The Edmiston–Ruedenberg criterion as minimal interorbital exchange

1. Premises

Take N real, orthonormal spatial orbitals φᵢ, each doubly occupied in one Slater determinant. Lengths are in bohr and energies in hartree. Mix the orbitals with a real orthogonal matrix U:

φᵢ′ = Σₖ Uᵢₖ φₖ,  with Σᵢ Uᵢₖ Uᵢₗ = δₖₗ.

The determinant acquires one factor det U for each spin. Since (det U)² = 1, every U describes the same state, and we are free to choose U by a further criterion.

For two real functions f and g define

(f|g) = ∫∫ f(r₁) w(r₁₂) g(r₂) d³r₁ d³r₂,

where r₁₂ = |r₁ − r₂| and the kernel is w = 1/r₁₂ unless stated otherwise. All such integrals are taken to be finite. The bracket is linear in each argument, and (f|g) = (g|f). We abbreviate (φᵢφⱼ|φₖφₗ) as (ij|kl) and form three sums:

D = Σᵢ (ii|ii), the self-repulsion sum,
J = Σ(i≠j) (ii|jj), the interorbital Coulomb sum,
K = Σ(i≠j) (ij|ij), the interorbital exchange sum.

J and K run over ordered pairs, so each pair counts twice. The Edmiston–Ruedenberg (ER) orbitals are defined as those that maximise D. A maximum exists, because D is a polynomial in the elements of U and the orthogonal matrices form a closed, bounded set.

2. Two invariants

Predict before reading on: what does the mixing do to γ(r₁,r₂) = Σᵢ φᵢ(r₁)φᵢ(r₂)?

Insert the primed orbitals and sum over i first:

γ′(r₁,r₂) = Σₖₗ (Σᵢ Uᵢₖ Uᵢₗ) φₖ(r₁)φₗ(r₂) = Σₖ φₖ(r₁)φₖ(r₂) = γ(r₁,r₂).

So γ is invariant, as is any integral built from γ and w. Now take the Coulomb and exchange sums with the terms i = j included, and move the sums inside the integrals:

C = Σᵢⱼ (ii|jj) = ∫∫ γ(r₁,r₁) w(r₁₂) γ(r₂,r₂) d³r₁ d³r₂,
X = Σᵢⱼ (ij|ij) = ∫∫ γ(r₁,r₂)² w(r₁₂) d³r₁ d³r₂.   (1)

In the second line the product φᵢ(r₁)φⱼ(r₁)φᵢ(r₂)φⱼ(r₂) was regrouped into a factor carrying i and a factor carrying j, each of which sums to γ(r₁,r₂). Both C and X are therefore independent of U.

3. Maximal self-repulsion is minimal exchange

Predict: if a mixing raises D by an amount δ, what happens to J, to K and to the electron repulsion energy?

The terms i = j are the same in C and in X, and they add up to D. Hence

J = C − D,  K = X − D.   (2)

Both J and K fall by δ. The orbitals that maximise D are thus the orbitals that minimise the interorbital exchange sum, and they minimise the interorbital Coulomb sum as well.

By the Slater–Condon rules the repulsion energy of the closed-shell determinant is 2C − X = D + 2J − K. It changes by δ − 2δ + δ = 0, as it must for an unchanged state.

Predict: can K be pushed below zero?

Let F(k) be the Fourier transform ∫ f(r) exp(−ik·r) d³r. The transform of 1/r is 4π/k², so the convolution theorem gives

(f|f) = (1/(2π²)) ∫ |F(k)|²/k² d³k ≥ 0,

with equality just when f vanishes. Each (ij|ij) has this form with f = φᵢφⱼ. Therefore K ≥ 0 and D ≤ X. Orthogonality makes the integral of φᵢφⱼ zero, whereas K = 0 requires the product itself to vanish for every pair. Minimising K minimises the summed electrostatic self-energy of these overlap densities.

4. The stationarity condition

An orthogonal matrix near the identity is U = exp(κ), with κ real and antisymmetric. To first order, δφᵢ = Σⱼ κᵢⱼ φⱼ.

Predict: which integrals appear in the first-order change of D?

The orbital φᵢ occurs four times in (ii|ii), and by the symmetry of the bracket each occurrence contributes equally:

δD = 4 Σᵢⱼ κᵢⱼ (ij|ii) = 4 Σ(i<j) κᵢⱼ [(ij|ii) − (ij|jj)].

The last step combines the terms ij and ji through κⱼᵢ = −κᵢⱼ. The elements with i < j are independent, so D is stationary if and only if

(ij|ii − jj) ≡ (ij|ii) − (ij|jj) = 0 for all pairs i < j.   (3)

Each overlap density must have the same interaction energy with the densities of its two parent orbitals.

5. The best rotation of one pair

Predict: does condition (3) guarantee a maximum?

To decide, rotate one pair through a finite angle and leave the other orbitals alone:

φᵢ′ = φᵢ cos θ + φⱼ sin θ,  φⱼ′ = −φᵢ sin θ + φⱼ cos θ.

Define P = (φᵢ² + φⱼ²)/2, Q = (φᵢ² − φⱼ²)/2 and T = φᵢφⱼ. Multiplying out and using the double-angle formulas gives

φᵢ′² = P + Q′,  φⱼ′² = P − Q′,  φᵢ′φⱼ′ = T′,
Q′ = Q cos 2θ + T sin 2θ,  T′ = T cos 2θ − Q sin 2θ.   (4)

The pair contributes (P + Q′|P + Q′) + (P − Q′|P − Q′) = 2(P|P) + 2(Q′|Q′) to D, because the cross terms cancel. The first term does not depend on θ. The second is

2(Q′|Q′) = 2(Q|Q) cos² 2θ + 2(T|T) sin² 2θ + 4(Q|T) sin 2θ cos 2θ.

Using the double-angle formulas once more,

D(θ) − D(0) = A(1 − cos 4θ) + B sin 4θ,   (5)

A = (T|T) − (Q|Q) = (ij|ij) − [(ii|ii) − 2(ii|jj) + (jj|jj)]/4,
B = 2(Q|T) = (ij|ii − jj).

At θ = 0 the slope is 4B, which reproduces (3), and the second derivative has the sign of A. So the answer is no: with B = 0 and A > 0 the pair sits at a minimum of D along this rotation. A maximum requires A ≤ 0 as well as B = 0 for every pair.

Predict: at which angle is (5) largest?

Put ρ = √(A² + B²). If ρ = 0, the angle has no effect. Otherwise −A cos 4θ + B sin 4θ is the scalar product of (−A, B) with the unit vector (cos 4θ, sin 4θ), and it is largest when the two are parallel:

cos 4θ* = −A/ρ,  sin 4θ* = B/ρ,  D(θ*) − D(0) = A + ρ.   (6)

This fixes θ* up to multiples of π/2, which swap the two orbitals or change their signs. Applying (2) to the pair alone shows that 2(ij|ij) loses what D gains. The smallest exchange integral that the pair can reach is thus

(ij|ij)min = (ij|ij) − (A + ρ)/2.   (7)

For N = 2, rotations and sign changes exhaust the orthogonal matrices, so (6) gives the global maximum. For larger N, applying (6) to one pair after another never lowers D. Since D ≤ X, the values of D converge.

6. Changing the kernel: the Boys functional

Equations (1) to (7) rest on the linearity and symmetry of the bracket, so they also hold for w = −r₁₂², provided the orbitals have finite second moments.

Predict: what does (ii|ii) measure with this kernel?

Write q[f], d[f] and m[f] for the integrals of f, r f and |r|² f. Because −r₁₂² = −|r₁|² − |r₂|² + 2 r₁·r₂, the double integral factorises:

(f|g) = −m[f] q[g] − q[f] m[g] + 2 d[f]·d[g].

Let rᵢⱼ = d[φᵢφⱼ], and define the spread of an orbital as σᵢ² = m[φᵢ²] − |rᵢᵢ|². Normalisation gives q[φᵢ²] = 1, so (ii|ii) = −2σᵢ². Orthonormality gives q = 0 for both φᵢφⱼ (i ≠ j) and φᵢ² − φⱼ², which leaves the dipole term in their brackets. For this kernel, then,

D = −2 Σᵢ σᵢ²,  K = 2 Σ(i≠j) |rᵢⱼ|²,  B = 2 rᵢⱼ·(rᵢᵢ − rⱼⱼ).   (8)

Maximising D now means minimising the total spread Σᵢ σᵢ², which is the Boys functional. By (2), the same orbitals minimise the sum of squared off-diagonal dipole elements.

7. Illustration: core and bond orbitals in a model of LiH

Let the four electrons occupy the space spanned by two normalised spherical Gaussians. The first, χ₁ ∝ exp(−a|r|²), is centred on Li at the origin. The second, χ₂, has exponent b and is centred on H at z = R. The assumed parameters are a = 2 bohr⁻², b = 0.2 bohr⁻² and R = 3 bohr, and all results below belong to this model. The overlap is

S = [2√(ab)/(a + b)]^(3/2) exp[−abR²/(a + b)] = 0.08488.

Start from the core orbital φ₁ = χ₁ and the bond orbital φ₂ = (χ₂ − Sχ₁)/√(1 − S²), which is orthogonal to it.

By the Gaussian product theorem, χ₁² = n₁, χ₁χ₂ = S n₂ and χ₂² = n₃. Here n₁, n₂ and n₃ are Gaussian clouds of unit charge, with exponents 2a, a + b and 2b, centred at z = 0, bR/(a + b) and R. Thus

φ₁² = n₁,
φ₁φ₂ = S(n₂ − n₁)/√(1 − S²),
φ₂² = (n₃ − 2S²n₂ + S²n₁)/(1 − S²).

Two such clouds with exponents p and p′, a distance L apart, have the Coulomb energy erf(L√μ)/L, where μ = pp′/(p + p′). At L = 0 this becomes 2√(μ/π). Linearity then gives, in hartree,

(11|11) = 1.59577,  (22|22) = 0.50640,  (11|22) = 0.32496,
(12|11) = -0.02533,  (12|22) = 0.00234,  (12|12) = 0.001323.

It follows that A = -0.36174 hartree and B = -0.02766 hartree.

Predict: in which direction should the pair be rotated?

The slope 4B is negative, so D rises towards negative θ. Equation (6) gives θ* = −0.0191 rad and a gain in D of 0.00106 hartree. The ER orbitals are

core: φ₁′ = 1.0014 χ₁ − 0.0191 χ₂,
bond: φ₂′ = −0.0661 χ₁ + 1.0034 χ₂.

By (7) their exchange integral is 7.95 × 10⁻⁴ hartree, which is 40 per cent below the starting value.

For the Boys orbitals we need the moments. A cloud of exponent p centred at z has its dipole z along the axis, and m = z² + 3/(2p). The axial components of the rᵢⱼ are therefore z₁₁ = 0, z₂₂ = 3.018 bohr and z₁₂ = 0.0232 bohr. By (4), the rotated element is z₁₂′ = z₁₂ cos 2θ − (1/2)(z₁₁ − z₂₂) sin 2θ. The K of (8) reaches its lower bound of zero when this vanishes, that is, when tan 2θ = 2z₁₂/(z₁₁ − z₂₂). This gives θ = −0.00770 rad.

The table lists D, J and K for the Coulomb kernel, in hartree, and the total spread in bohr². Its first row is an equal mixture of core and bond orbitals.

Orbitals | θ (rad) | D | J | K | σ₁² + σ₂²
Equal mixture | π/4 | 1.37869 | 1.37340 | 0.72613 | 8.6546
Starting pair | 0 | 2.10217 | 0.64991 | 0.00265 | 4.1021
Boys | −0.00770 | 2.10285 | 0.64923 | 0.00197 | 4.1010
ER | −0.0191 | 2.10323 | 0.64886 | 0.00159 | 4.1034

Predict: which sums of columns are the same in every row?

As (2) requires, D + J = C = 2.75209 hartree and D + K = X = 2.10482 hartree in each row, up to rounding. The Boys pair has the smallest spread, but its Coulomb integral (12|11 − 22) is −0.0165 hartree, so it fails the ER condition (3). The ER pair satisfies that condition and has the largest D, the smallest interorbital Coulomb sum and the smallest interorbital exchange sum.

The changes in D, J and K from their values for the starting pair are plotted against θ for the Coulomb kernel, with a, b and R held at their assumed values. J and K share one curve, the mirror image of that for D, so both are lowest at θ* = −0.0191 rad, where D has gained its maximum of 0.00106 hartree. The Boys angle, −0.00770 rad, lies in the same direction but stops short of this extremum.

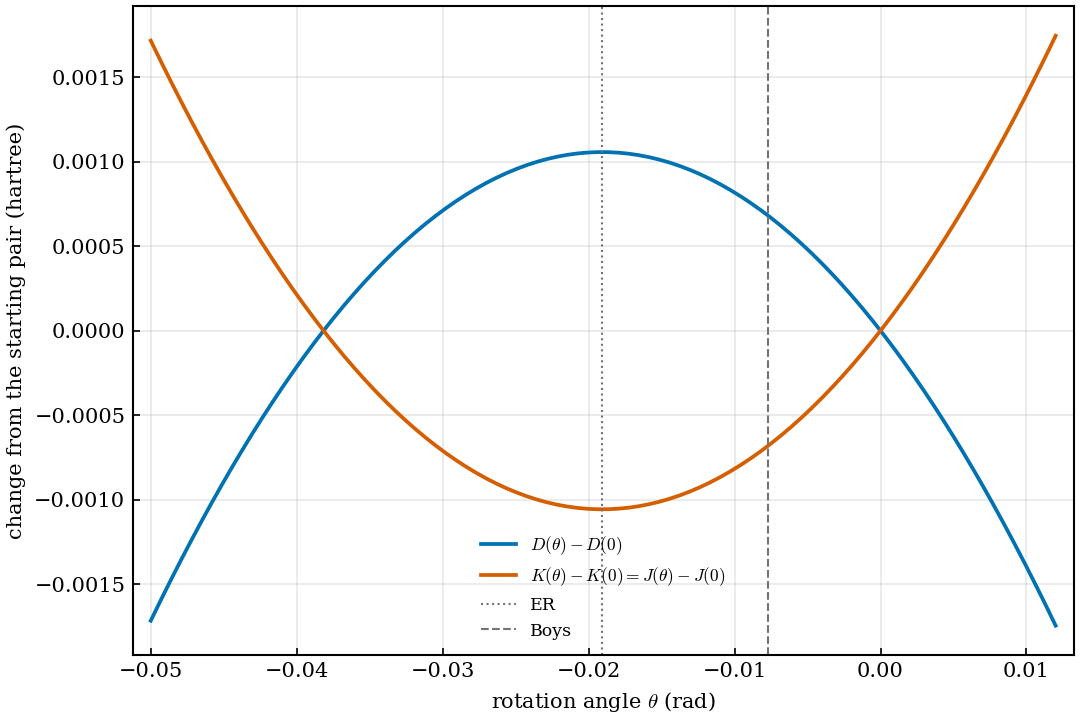

